\paragraph{Problem.} An argon-fed etcher runs at 3 mTorr and 13.56 MHz. The rf current density through one electrode sheath has amplitude $J_1=$ 17 mA/cm$^2$. The model assumes a gas temperature $T_g=$ 300 K, an electron temperature $kT_e=$ 3 eV, a density $n_s=$ 3 × 10¹⁰ cm$^{-3}$ at the plasma--sheath boundary, and an ion--atom collision cross section $\sigma_i=$ 10⁻¹⁴ cm$^2$. Find the period-averaged power per area that this sheath gives to the electrons in the high-voltage form $H\gg1$, and test that form at these data.

\paragraph{Premises.} The boundary is $x=0$, and $x$ grows towards the electrode. Ions enter at the Bohm speed $\sqrt{kT_e/M}$, fall without collisions and respond to the period-averaged potential $\bar\Phi$, with $\bar\Phi(0)=0$. Electrons fill the region up to a sharp edge $s(t)$, where their density equals the ion density $n(s)$; beyond it there are none. The field on the plasma side of the edge is left out of $\bar\Phi$. Electrons reach the edge as a stationary Maxwellian of density $n(s)$ and reflect elastically from it, as from a hard moving wall.

\paragraph{How the edge moves.} Let $\varphi=\omega t$, and let the displacement current along $x$ be $-J_1\sin\varphi$. Beyond the edge, Gauss's law gives $E=(e/\varepsilon_0)\int_s^x n\,dx'$, so
\begin{equation}
e\,n(s)\,u=J_1\sin\varphi,\qquad u=\frac{ds}{dt},\qquad u_0=\frac{J_1}{e n_s}.
\end{equation}
Where the ion density is low, the edge must move faster to carry the same current. With $s=0$ at $\varphi=0$, the motion is even in $\varphi$ on $-\pi<\varphi<\pi$.

\paragraph{Where the $\pi$ in $H$ comes from.} Let the edge pass $x$ at phases $\pm\phi$. The field there is nonzero for $|\varphi|<\phi$, and its average over the whole period is
\begin{equation}
\bar E=\frac{J_1}{2\pi\varepsilon_0\omega}\int_{-\phi}^{\phi}(\cos\varphi-\cos\phi)\,d\varphi
=\frac{J_1}{\pi\varepsilon_0\omega}(\sin\phi-\phi\cos\phi).
\end{equation}

\paragraph{Why the density can be integrated in closed form.} Ion flux and energy conservation give $w\equiv n_s/n=\sqrt{1-2e\bar\Phi/kT_e}$; the ion mass cancels. Hence $w\,dw=(e\bar E/kT_e)\,dx$. The edge motion gives $dx=(u_0/\omega)\,w\sin\phi\,d\phi$, so one factor $w$ cancels:
\begin{equation}
\frac{dw}{d\phi}=H\sin\phi\,(\sin\phi-\phi\cos\phi),\qquad
H=\frac{J_1^2}{\pi\varepsilon_0 kT_e\omega^2 n_s}.
\end{equation}
With $w(0)=1$,
\begin{equation}
w(\phi)=1+H\left(\frac{\phi}{2}+\frac{\phi\cos2\phi}{4}-\frac{3\sin2\phi}{8}\right),\qquad 0\le\phi\le\pi .
\end{equation}

\paragraph{Why heating survives the average.} An electron of velocity $v>u$ leaves with $2u-v$ and gains the energy $-2mu(v-u)$. It meets the edge at a rate proportional to $v-u$. With $v_T=\sqrt{kT_e/m}$ and $y=u/v_T$,
\begin{equation}
S(t)=-2m\,n(s)\,u\,v_T^2\,G(y),
\end{equation}
\begin{equation}
G(y)=\int_y^\infty\frac{(z-y)^2e^{-z^2/2}}{\sqrt{2\pi}}\,dz
=\frac{1+y^2}{2}\,\mathrm{erfc}\frac{y}{\sqrt2}-\frac{y\,e^{-y^2/2}}{\sqrt{2\pi}} .
\end{equation}
To first order in $y$, $G=\frac12-\sqrt{2/\pi}\,y$. The product $n(s)u=n_su_0\sin\varphi$ averages to zero, which removes the constant term. With $\bar v=\sqrt{8kT_e/\pi m}$, the linear term leaves
\begin{equation}
\bar S=m n_s\bar v u_0^2\,\frac1\pi\int_0^\pi w\sin^2\varphi\,d\varphi
=\left(\frac12+\frac{3\pi}{32}H\right)m n_s\bar v u_0^2 .
\end{equation}
The $\frac12$ is the result for uniform ion density. For $H\gg1$,
\begin{equation}
\bar S\simeq\frac{3\pi}{32}\,H\,m n_s\bar v u_0^2 .
\end{equation}

\paragraph{Numbers.} The data give $H=$ 9.93, $u_0=$ 35.4 km/s and $\bar v=$ 1160 km/s. The group $mn_s\bar vu_0^2$ has the unit kg\,m$^{-3}$(m/s)$^3=$ W/m$^2$ and the value 39.6 W/m$^2$. The high-voltage form therefore gives
$\bar S\simeq$ 116 W/m$^2$ for this sheath.

\paragraph{Is the sheath collisionless and at high voltage?} The ion mean free path is $kT_g/(p\sigma_i)=$ 10.4 mm. The sheath width is
\begin{equation}
s_m=\frac{u_0}{\omega}\int_0^\pi w\sin\phi\,d\phi=\frac{u_0}{\omega}\left(2+\frac{5\pi}{12}H\right),
\end{equation}
or 6.22 mm, which is shorter. From $w(\pi)=1+3\pi H/4$, the mean voltage across the sheath is $kT_e[w(\pi)^2-1]/2e=$ 891 V, against $kT_e/e=$ 3 V.

\paragraph{What the two approximations cost.} Keeping the $\frac12$ raises the result to 136 W/m$^2$. Averaging $S(t)$ with the full $G(y)$ gives 140 W/m$^2$, which is 3.1 percent more. The high-voltage form thus yields 83 percent of the model's full heating at these data.

At what current does the high-voltage form take over from the result for uniform ion density? The plot shows both, and their sum, from the average to first order in $y$ against $J_1$, with the frequency 13.56 MHz, $kT_e=$ 3 eV and $n_s=$ 3 × 10¹⁰ cm$^{-3}$ held fixed. The two terms are equal at 7.03 mA/cm$^2$; above this current the sum approaches the high-voltage form, but at the marked current of this sheath a gap remains.

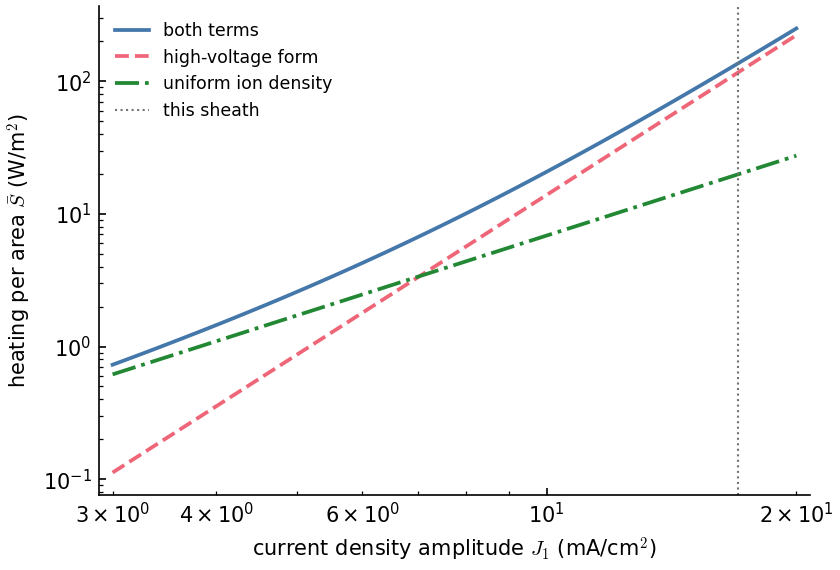

